Appendix: Critical screening and averaged mass of metallic Ge:Sb, inferred from specific heat and critical density

A.1 Problem and data

Antimony-doped germanium is modelled as a degenerate electron gas at temperature T → 0. The electrons fill gv = 4 equivalent isotropic valleys equally, with spin degeneracy 2. One averaged mass m sets both the density of states and the donor Bohr radius a. The donor charge is a uniform background, and screening is treated in the linear Thomas-Fermi approximation. The metal becomes unstable when the product of screening wavenumber q and Bohr radius a falls to a critical value κ. The task is to infer m and κ.

The readings below are made for this exercise and rounded to the digits shown. The quantity γ is the electronic specific heat per volume divided by T, in the limit T → 0.

Electron density n (cm⁻³) | γ (J m⁻³ K⁻²)
10¹⁸ | 0.87
2.0 × 10¹⁸ | 1.12
4.0 × 10¹⁸ | 1.39

Each γ has an independent standard uncertainty σ = 0.03 J m⁻³ K⁻². Extrapolating the zero-temperature conductivity to zero gives the critical density nc = 1.5 × 10¹⁷ cm⁻³, with an independent standard uncertainty of 10¹⁶ cm⁻³. All four densities share one calibration factor, whose relative standard uncertainty is 5 percent. The density ratios in the table have no other error.

The static relative permittivity is εr = 16.2, a compiled value for germanium at 300 K (Ioffe Institute). Its use for T → 0 is a premise, to which an assumed relative standard uncertainty of 2 percent is attached.

A.2 From screening to the critical density

SI units are used, and e is the positive elementary charge. Counting the states inside gv Fermi spheres gives

n = gv kF³/(3π²), so kF = (3π²n/gv)^(1/3). (A1)

With Fermi energy EF = ħ²kF²/(2m), the density of states per volume, both spins and all valleys included, is

D = dn/dEF = gv m kF/(π²ħ²). (A2)

A weak, slowly varying electrostatic potential φ changes the electron density by eDφ. Away from the charge being screened, Poisson's equation therefore reads ∇²φ = q²φ, with q² = e²D/(ε0εr). The decaying spherical solution is proportional to exp(−qr)/r. Define the Bohr radius by

a = 4πε0εrħ²/(m e²). (A3)

Equation (A2) then gives q² = 4gv kF/(πa), hence (qa)² = 4gv kF a/π. This increases with n, so lowering the density reaches qa = κ at one density. There kF a = πκ²/(4gv), and (A1) yields

nc a³ = (π/3)(κ²/4)³/gv². (A4)

For gv = 1 and κ = 1 this becomes nc^(1/3) a = (π/192)^(1/3) = 0.254.

A.3 The mass from the specific heat

To leading order in kBT/EF, the Sommerfeld expansion gives γ = (π²/3)kB²D. With (A2),

γ = gv m kB² kF/(3ħ²). (A5)

At fixed m and gv, γ is proportional to n^(1/3). Let n1 be the first density in the table, and let xi = (ni/n1)^(1/3). The model then reads γi = Γxi, where Γ is the value of γ at n1. Since the three uncertainties are equal, least squares minimises Σ(γi − Γxi)². Setting the derivative with respect to Γ to zero gives

Γ = Σxiγi/Σxi². (A6)

The result is Γ = 0.879 J m⁻³ K⁻². Each residual is smaller in magnitude than σ, so the readings are compatible with the assumed power of density.

Write k1 for the Fermi wavenumber at n1. Equation (A5) gives

m = 3ħ²Γ/(gv kB² k1). (A7)

Here k1 = 0.195 nm⁻¹ and m = 0.217 me, where me is the free-electron mass. Equation (A3) then gives a = 3.96 nm.

A.4 The critical screening product

Solving (A4) for κ gives

κ = 2(3gv²nc a³/π)^(1/6). (A8)

The dimensionless density is nc a³ = 0.00930, and therefore κ = 1.445.

To expose the dependence on the readings, let kc be the Fermi wavenumber at nc. Substituting (A3) and (A7) into κ² = 4gv kc a/π gives

κ² = 16ε0εr gv² kB² kc k1/(3e²Γ). (A9)

Planck's constant has cancelled. Both Fermi wavenumbers contain gv^(−1/3), so at fixed readings κ ∝ gv^(2/3), while (A7) gives m ∝ gv^(−2/3). The readings thus do not determine gv: another valley number fits them equally well with a different pair m, κ. For example, gv = 1 would give m = 0.546 me and κ = 0.573. The premise gv = 4 selects the solution above.

A.5 How errors carry through

Let δc be the independent relative error of nc, δΓ that of Γ, δε that of εr, and η the relative error common to all densities. The ratios xi do not change under a common density factor, so Γ is independent of η. To first order, (A7) and (A9) give

δm/m = δΓ − η/3,
δκ/κ = δc/6 − δΓ/2 + δε/2 + η/3. (A10)

The last coefficient is 1/3 because nc and n1 each contribute 1/6.

From (A6), ∂Γ/∂γi = xi/Σxj². Adding the independent variances gives the standard uncertainty σ/√(Σxi²) for Γ. Let uc, uΓ, uε and uη denote the relative standard uncertainties belonging to the four errors. These errors are independent, so

um² = uΓ² + uη²/9,
uκ² = uc²/36 + uΓ²/4 + uε²/4 + uη²/9. (A11)

The contributions to uκ are:

Source | Contribution (percent)
Critical density, uc/6 | 1.1
Specific heat, uΓ/2 | 0.76
Permittivity, uε/2 | 1.0
Density calibration, uη/3 | 1.7

The density calibration is the largest of the four. With standard uncertainties, the inferred parameters are

m = (0.217 ± 0.005) me,
κ = 1.445 ± 0.034.

Their errors are correlated, because Γ and the density calibration enter both. Multiplying the two lines of (A10) and averaging gives the relative covariance −uΓ²/2 − uη²/9. Division by um uκ gives the correlation coefficient −0.74. An upward error in m thus tends to accompany a downward error in κ.

A.6 Consequence for the critical density

At fixed a and gv, (A4) makes nc proportional to κ⁶. Choosing κ = 1 while keeping the inferred mass would therefore predict a critical density of 1.65 × 10¹⁶ cm⁻³ instead of the reading 1.5 × 10¹⁷ cm⁻³. The value κ = 1 lies 13 standard uncertainties below the inferred κ. Within the stated model and error budget, the readings therefore favour a critical screening product above 1.

The screening product qa rises so slowly with density that it falls to 1 only at a density 9.1 times lower than the reading nc, where it equals the inferred κ. The curve shows qa = (4gv kF a/π)^(1/2) against n, with gv = 4, εr = 16.2 and m = 0.217 me held fixed; below nc it continues the metallic formula.

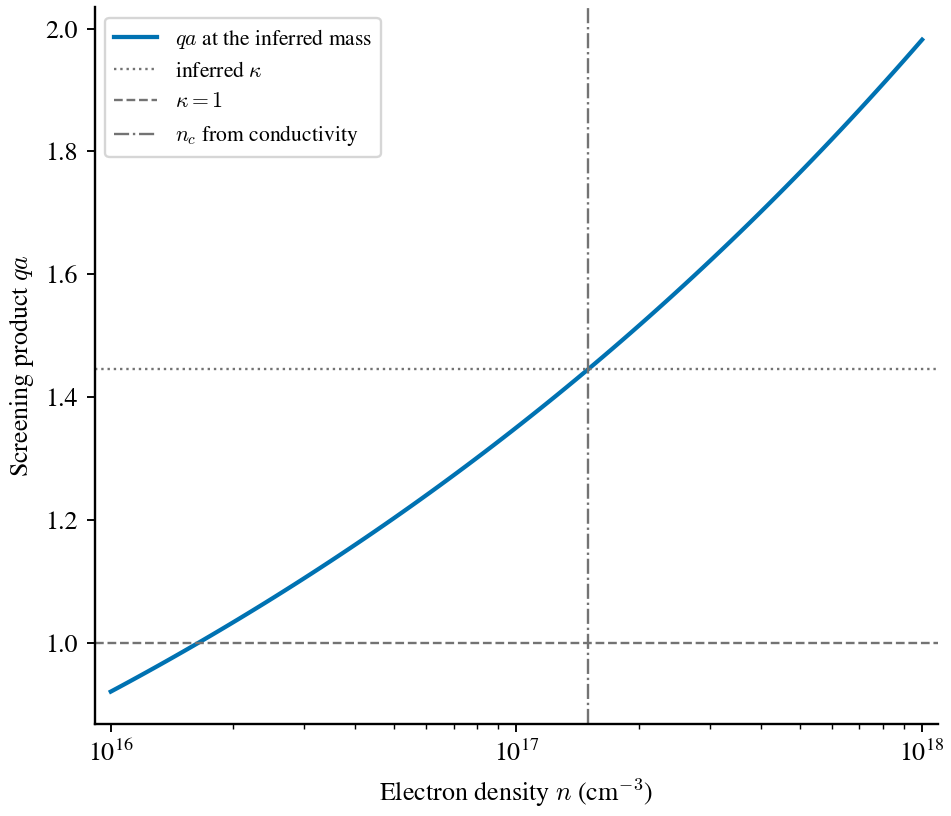

